# Appendix A. Time–temperature equivalence of thermally activated recovery

A bias-temperature stress leaves charge in defects of the gate stack of a MOS transistor and thereby shifts its threshold voltage. Recovery is the emission of this charge after the stress has ended. We derive the condition under which a recovery of duration $t_1$ at temperature $T_1$ is equivalent to one of duration $t_2$ at $T_2$, state in what sense the two runs empty the same defects, and bound the difference that remains between them.

## A.1 Premises and notation

Temperatures are absolute, $k_B$ is Boltzmann's constant and $\gamma$ is Euler's constant. Time is counted from the end of the stress, and the temperature is constant during each recovery run. The symbol $\Delta V$ denotes the magnitude of the expected threshold shift that is still present.

**P1. Independent two-state defects.** Each defect is either charged or empty. During recovery a charged defect empties with a constant probability per unit time $1/\tau$, independently of the other defects. Empty defects are not refilled, and no defects are created or destroyed.

**P2. Thermal activation with a common prefactor.** A defect with emission barrier $E$ has the time constant

$$
\tau(E,T)=\tau_0\exp\!\left(\frac{E}{k_BT}\right), \tag{A1}
$$

where $\tau_0$ is the same for all defects and all temperatures. We consider recovery times $t>\tau_0$.

**P3. Fixed barriers.** The barrier of a defect depends on neither time nor temperature. The gate bias during recovery is constant and the same in all runs, and $E$ is the barrier at that bias.

**P4. Common initial state and readout.** Defect $i$ is charged at $t=0$ with a probability $f_i$ that is the same in all runs. While charged, it contributes an amount $\eta_i$ to the shift. The contributions have one sign, add linearly and do not depend on the recovery temperature.

**P5. Continuous distribution.** The sum of $\eta_i f_i$ over the defects with barriers between $E$ and $E+dE$ is written $g(E)\,dE$. The density $g$ is non-negative, has a finite integral $V_0$ and a maximum $g_{\max}$, and has a slope bounded by a constant $L$:

$$
|g(E)-g(E')|\le L\,|E-E'|. \tag{A2}
$$

Energy integrals run over the whole real axis; a distribution confined to positive barriers has $g=0$ for $E<0$. Because $g$ contains the initial occupations, the stress need not have filled every defect. The part of the initial shift carried by barriers above $E$ is

$$
G(E)=\int_E^\infty g(E')\,dE', \tag{A3}
$$

so that $G'=-g$, $G(-\infty)=V_0$ and $G(\infty)=0$.

## A.2 Survival of a defect and the demarcation energy

Let $p$ be the probability that a defect charged at $t=0$ is still charged at time $t$. By P1 it obeys $dp/dt=-p/\tau$ with $p(0)=1$. By P3 and the constancy of the temperature, $\tau$ does not change during the run, so $p=e^{-t/\tau}$. Inserting (A1) gives

$$
p(E;t,T)=\exp\!\left[-\frac{t}{\tau_0}\,e^{-E/k_BT}\right]. \tag{A4}
$$

Define the demarcation energy $E_d$ as the barrier whose time constant equals the elapsed time. Solving $\tau(E_d,T)=t$ yields

$$
E_d(t,T)=k_BT\ln\frac{t}{\tau_0}. \tag{A5}
$$

Then $t/\tau_0=e^{E_d/k_BT}$, and (A4) becomes

$$
p=S\!\left(\frac{E-E_d}{k_BT}\right),\qquad S(u)=\exp\!\left(-e^{-u}\right). \tag{A6}
$$

The function $S$ rises monotonically from 0 to 1 and passes through $S(0)=1/e$. As a function of the barrier, the survival probability is therefore an edge: defects well below $E_d$ have emptied, and defects well above it are still charged. The level $p=q$ is reached at $u=-\ln\ln(1/q)$, so the rise from $p=1/10$ to $p=9/10$ occupies the energy interval

$$
\delta E=k_BT\,\ln\frac{\ln 10}{\ln(10/9)}, \tag{A7}
$$

which is 3.08 times $k_BT$. Time enters (A6) through the position $E_d$ of the edge, whereas the width of the edge is set by the temperature.

By P4 and P5 the remaining shift is the sum of the initial contributions, each multiplied by its survival probability:

$$
\Delta V(t,T)=\int g(E)\,S\!\left(\frac{E-E_d}{k_BT}\right)dE. \tag{A8}
$$

## A.3 The equivalence rule

Count a defect as *emptied* when its time constant has elapsed, $\tau\le t$. By (A1) and (A5) this is the condition $E\le E_d$, and by (A6) it means that the defect has emitted with probability at least $1-1/e$. Since each defect keeps its barrier in both runs (P3), the emptied ranges of barriers in two runs coincide if and only if their demarcation energies are equal:

$$
T_1\ln\frac{t_1}{\tau_0}=T_2\ln\frac{t_2}{\tau_0}. \tag{A9}
$$

Dividing by $T_2$ and exponentiating gives the equivalent time,

$$
\boxed{\,t_2=\tau_0\left(\frac{t_1}{\tau_0}\right)^{T_1/T_2}} \tag{A10}
$$

The distribution $g$ does not appear in this rule. If the edge $S$ in (A8) is replaced by a unit step at $E_d$, the shift becomes $G(E_d)$. In this sharp-edge approximation the recovery curves of all temperatures fall on one curve when plotted against $T\ln(t/\tau_0)$.

From here on we take $T_2>T_1$ and write $r=T_1/T_2<1$. Three consequences follow from (A10).

**Compression of logarithmic time.** Equation (A9) reads $\ln(t_2/\tau_0)=r\ln(t_1/\tau_0)$. An interval of $n$ decades at $T_1$ is thus mapped onto $rn$ decades at $T_2$. On a logarithmic time axis the map is a compression about $\tau_0$.

**Time-dependent acceleration factor.** Dividing $t_1$ by (A10) and using (A5) gives

$$
\frac{t_1}{t_2}=\left(\frac{t_1}{\tau_0}\right)^{1-r}
=\exp\!\left[\frac{E_d}{k_B}\left(\frac1{T_1}-\frac1{T_2}\right)\right]. \tag{A11}
$$

This is an Arrhenius factor whose activation energy is the demarcation energy. It grows with $t_1$, because later stages of recovery involve higher barriers.

**Dependence on the prefactor.** Writing (A10) as $t_2=t_1^{\,r}\tau_0^{\,1-r}$ shows that

$$
\frac{\partial\ln t_2}{\partial\ln\tau_0}=1-r. \tag{A12}
$$

Two families of defects with different prefactors would therefore need different times $t_2$ for the same $t_1$. The common prefactor of P2 is what allows one value of $t_2$ to serve the whole population.

## A.4 How far the same defects are emptied

Equation (A9) aligns the positions of two edges that have different widths. To see what this leaves unmatched, let $p_1(E)$ and $p_2(E)$ be the survival probabilities in the two runs. By (A4), the equality $p_1=p_2$ requires

$$
\ln\frac{t_1}{t_2}=\frac{E}{k_B}\left(\frac1{T_1}-\frac1{T_2}\right). \tag{A13}
$$

For $T_1\ne T_2$ this linear equation has a single solution $E$. No choice of $t_2$ can therefore equalize the survival probabilities of two different barriers. Comparison with (A11) shows that the rule (A10) places the point of equality at $E_d$.

Under that rule, with $x=(E-E_d)/k_BT_1$, equation (A6) gives

$$
p_1=S(x),\qquad p_2=S(rx). \tag{A14}
$$

Since $S$ increases and $r<1$, we have $p_2<p_1$ above $E_d$ and $p_2>p_1$ below it. The short hot run empties more of the defects above the demarcation energy and fewer of those below it.

The size of this mismatch follows from the two areas between $S$ and the unit step. With the substitution $y=e^{-u}$ they are

$$
A_-=\int_{-\infty}^0 S\,du=\int_1^\infty\frac{e^{-y}}{y}\,dy,\qquad
A_+=\int_0^\infty(1-S)\,du=\int_0^1\frac{1-e^{-y}}{y}\,dy. \tag{A15}
$$

Integration by parts, in which the boundary terms vanish, turns them into $A_-=\int_1^\infty e^{-y}\ln y\,dy$ and $A_+=-\int_0^1e^{-y}\ln y\,dy$. Hence

$$
A_+-A_-=-\int_0^\infty e^{-y}\ln y\,dy=-\Gamma'(1)=\gamma. \tag{A16}
$$

Numerically, $A_-$ is 0.219, $A_+$ is 0.797, and their sum $C=\gamma+2A_-$ is 1.016.

On the energy axis, the area between an edge at temperature $T$ and the step is $k_BTA_-$ below $E_d$ and $k_BTA_+$ above it. On each side the hotter edge lies farther from the step at every energy, so the area between the two edges is the difference of their areas:

$$
\int|p_1-p_2|\,dE=C\,k_B(T_2-T_1). \tag{A17}
$$

We measure the mismatch of the two runs by weighting $|p_1-p_2|$ with the contribution of the defects to the shift, $D=\int g\,|p_1-p_2|\,dE$. Let $\Delta V_1$ and $\Delta V_2$ be the shifts left by the two runs. The triangle inequality applied to (A8), together with $g\le g_{\max}$ and (A17), gives

$$
|\Delta V_2-\Delta V_1|\le D\le C\,g_{\max}\,k_B(T_2-T_1). \tag{A18}
$$

With the effective width $W=V_0/g_{\max}$ of the distribution, the mismatched fraction $D/V_0$ is at most $Ck_B(T_2-T_1)/W$. This is the quantitative sense in which the two runs empty the same defects: the fraction treated differently is small when the barrier distribution is wide compared with $k_B(T_2-T_1)$.

## A.5 The shift as an average over the edge

The bound (A18) does not give the sign of the difference. To obtain it, put $g=-G'$ in (A8) and integrate by parts. The boundary term $-GS$ vanishes at $E\to\infty$, where $G\to0$, and at $E\to-\infty$, where $S\to0$ and $G\le V_0$. Changing the variable to $u=(E-E_d)/k_BT$ leaves

$$
\Delta V(t,T)=\int w(u)\,G(E_d+k_BT\,u)\,du,\qquad
w(u)=S'(u)=\exp\!\left(-u-e^{-u}\right). \tag{A19}
$$

The weight $w$ is positive and integrates to $S(\infty)-S(-\infty)=1$. The shift is thus an average of the sharp-edge result over positions of the step.

The moments of $w$ follow from its generating function. Substituting $y=e^{-u}$ once more gives, for $s<1$,

$$
\int e^{su}w(u)\,du=\int_0^\infty y^{-s}e^{-y}\,dy=\Gamma(1-s). \tag{A20}
$$

The expansion $\ln\Gamma(1-s)=\gamma s+\pi^2s^2/12+\dots$ shows that $w$ has mean $\gamma$ and variance $\pi^2/6$. For any constant $c$, therefore,

$$
\int(u-c)\,w\,du=\gamma-c,\qquad
\int(u-c)^2\,w\,du=(\gamma-c)^2+\frac{\pi^2}{6}. \tag{A21}
$$

The mean position of the edge lies above the demarcation energy, at

$$
E^*=E_d+\gamma k_BT=k_BT\ln\frac{e^{\gamma}t}{\tau_0}. \tag{A22}
$$

## A.6 Error of the rule and its first-order correction

To treat $E_d$ and $E^*$ together, align the two edges at the point $u=c$. The two runs then share the energy

$$
E_c=k_BT\left[\ln\frac{t}{\tau_0}+c\right]. \tag{A23}
$$

Write $\theta=k_BT$. Since $E_d+\theta u=E_c+\theta(u-c)$, equation (A19) shows that the shifts in the two runs are the values at $\theta_1=k_BT_1$ and $\theta_2=k_BT_2$ of a single function,

$$
F(\theta)=\int w(u)\,G\big(E_c+\theta(u-c)\big)\,du, \tag{A24}
$$

taken at fixed $E_c$. Differentiation under the integral is allowed because $g$ is bounded and $w$ has a finite first absolute moment. It gives

$$
F'(\theta)=-\int w(u)\,(u-c)\,g\big(E_c+\theta(u-c)\big)\,du. \tag{A25}
$$

Now add and subtract $g(E_c)$ in the integrand. The constant part is integrated with the first of (A21). By (A2) the rest of $g$ is at most $L\theta|u-c|$ in magnitude, and its contribution is bounded with the second of (A21):

$$
F'(\theta)=-(\gamma-c)\,g(E_c)+\rho(\theta),\qquad
|\rho(\theta)|\le L\theta\left[(\gamma-c)^2+\frac{\pi^2}{6}\right]. \tag{A26}
$$

Integrating from $\theta_1$ to $\theta_2$ yields

$$
\Delta V_2-\Delta V_1=-(\gamma-c)\,k_B(T_2-T_1)\,g(E_c)+R, \tag{A27}
$$

$$
|R|\le\frac L2\left[(\gamma-c)^2+\frac{\pi^2}{6}\right]k_B^2\left(T_2^2-T_1^2\right). \tag{A28}
$$

**Alignment at the demarcation energy.** The choice $c=0$ is the rule (A10). The first-order difference is then $-\gamma k_B(T_2-T_1)\,g(E_d)$, which is negative wherever $g(E_d)>0$. To this order the hot run has recovered further, because by (A16) the additional emission above $E_d$ outweighs the deficit below it.

**Alignment at the mean of the edge.** The choice $c=\gamma$ removes the first-order term and also minimizes the bound (A28). Equating $E^*$ in the two runs gives the corrected equivalent time

$$
t_2^*=\tau_0e^{-\gamma}\left(\frac{e^{\gamma}t_1}{\tau_0}\right)^{r}=t_2\,e^{-\gamma(1-r)}, \tag{A29}
$$

for which

$$
|\Delta V_2-\Delta V_1|\le\frac{\pi^2}{12}\,L\,k_B^2\left(T_2^2-T_1^2\right). \tag{A30}
$$

The corrected rule has the form of (A10), with $\tau_0$ replaced by $\tau_0e^{-\gamma}$. The factor between $t_2^*$ and $t_2$ depends on the temperature ratio and is independent of $t_1$ and of the distribution.

**The common recovery curve.** Integrating (A26) with $c=\gamma$ from $\theta=0$, where $F(0)=G(E^*)$, gives

$$
|\Delta V(t,T)-G(E^*)|\le\frac{\pi^2}{12}\,L\,(k_BT)^2. \tag{A31}
$$

Within this bound, recovery curves plotted against $E^*$ coincide, and their common curve is the cumulative barrier distribution $G$.

The rule (A10) for the emptied range of barriers rests on P1–P3. The statements about the threshold shift, (A18) and (A27)–(A31), require P4 and P5 as well.

## A.7 Numerical illustration: a model SiC MOSFET

Consider a model SiC MOSFET that obeys P1–P5 and recovers, after identical stresses, at temperatures between 25 °C and 200 °C, that is, between 298.15 K and 473.15 K. We assume a prefactor $\tau_0$ of 10⁻¹⁰ s and a Gaussian density

$$
g(E)=\frac{V_0}{\sigma\sqrt{2\pi}}\exp\!\left[-\frac{(E-E_m)^2}{2\sigma^2}\right], \tag{A32}
$$

with an assumed initial shift $V_0$ of 200 mV, an assumed mean barrier $E_m$ of 1.1 eV and an assumed standard deviation $\sigma$ of 0.25 eV. All results below belong to this model. The Gaussian places a fraction 5.4 × 10⁻⁶ of the weight at negative $E$, to which (A1) is applied unchanged.

For this density,

$$
G(E)=\frac{V_0}{2}\,\mathrm{erfc}\!\left(\frac{E-E_m}{\sigma\sqrt2}\right),\qquad
g_{\max}=\frac{V_0}{\sigma\sqrt{2\pi}},\qquad
L=\frac{V_0}{\sigma^2\sqrt{2\pi e}}, \tag{A33}
$$

where $L$ is the magnitude of the slope at the inflection points $E_m\pm\sigma$. The values are 319 mV/eV for $g_{\max}$ and 774 mV/eV² for $L$.

**Equivalent time.** The reference run lasts 10⁷ s, or 116 days, at 25 °C. By (A5) its demarcation energy is 1.006 eV. For recovery at 200 °C the ratio $r$ is 0.6301, and (A10) gives an equivalent time of 5.16 s. The acceleration factor (A11) is 1.94 × 10⁶; for a reference run of 1 s it would be 5000. By (A12), a prefactor ten times larger would lengthen $t_2$ by a factor of 2.34. The correction (A29) multiplies $t_2$ by 0.808.

**Remaining shift.** The table lists the times from (A10) and (A29), together with the shifts obtained by numerical integration of (A8) at those times. The first row is the reference run.

| Temperature (°C) | $t_2$ (s) | $\Delta V$ at $t_2$ (mV) | $t_2^*$ (s) | $\Delta V$ at $t_2^*$ (mV) |
|---|---|---|---|---|
| 25 | 10⁷ | 124.76 | 10⁷ | 124.76 |
| 100 | 3830 | 123.56 | 3410 | 124.68 |
| 150 | 95.1 | 122.75 | 80.2 | 124.61 |
| 200 | 5.16 | 121.95 | 4.17 | 124.55 |

The sharp-edge value $G(E_d)$ is 129.39 mV. The runs at the corrected times share a mean edge position $E^*$ of 1.021 eV, for which $G(E^*)$ is 124.94 mV.

Equating $E^*$ as in (A29) amounts to reading the recovery curves of different temperatures at one level of the shift. The figure shows $G(E^*)$ against the recovery time for the same Gaussian density and prefactor at the four temperatures of the table; by (A31), each curve lies within 1.1 mV of the full shift (A8). The hotter curves are compressed toward shorter times on the logarithmic axis and cross the reference level of 124.94 mV at their corrected times $t_2^*$, so that the level reached after 10⁷ s at 25 °C is reached after 4.17 s at 200 °C.

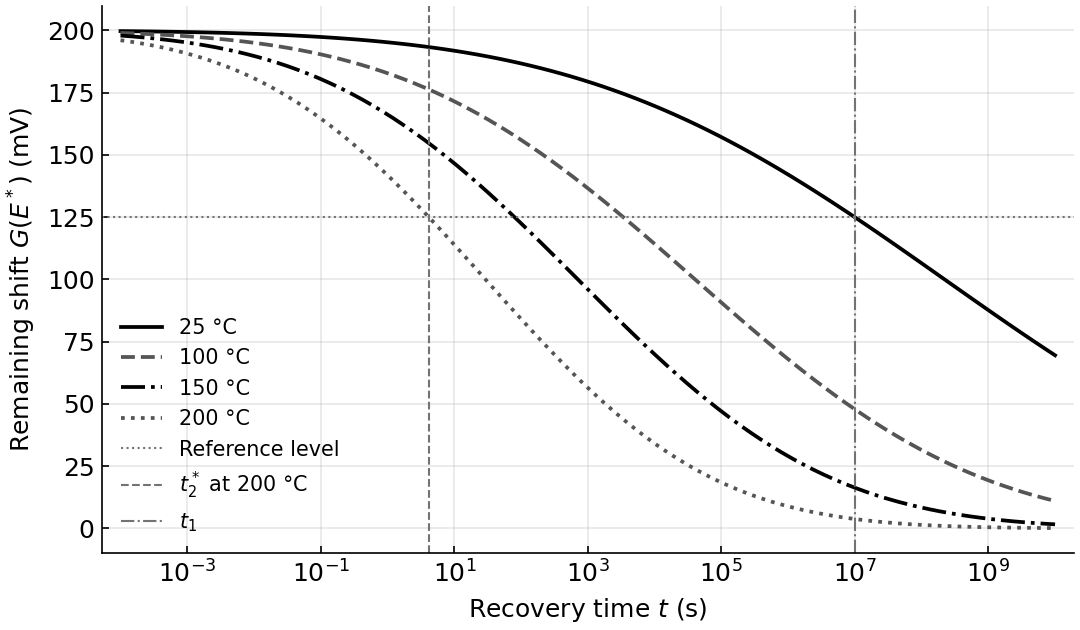

**Mismatch between the extreme temperatures.** The edge width (A7) grows from 79.2 meV at 25 °C to 126 meV at 200 °C. By (A14), a defect lying $2k_BT_1$ above the demarcation energy survives the cold run with probability 0.873 and the hot run of duration $t_2$ with probability 0.753. Summed over the distribution, the mismatch $D$ is 4.68 mV, or 2.3 % of the initial shift, below the bound of 4.89 mV set by (A18).

At the time $t_2$ the hot run leaves a shift smaller than that of the cold run by 2.82 mV. The first-order term of (A27) accounts for 2.59 mV of this, and the remainder of 0.23 mV lies within the bound of 0.77 mV from (A28). At the corrected time the difference falls to 0.22 mV, within the bound of 0.64 mV from (A30). In this model, 4.17 s at 200 °C thus reproduces the threshold recovery of 116 days at 25 °C to 0.11 % of the initial shift.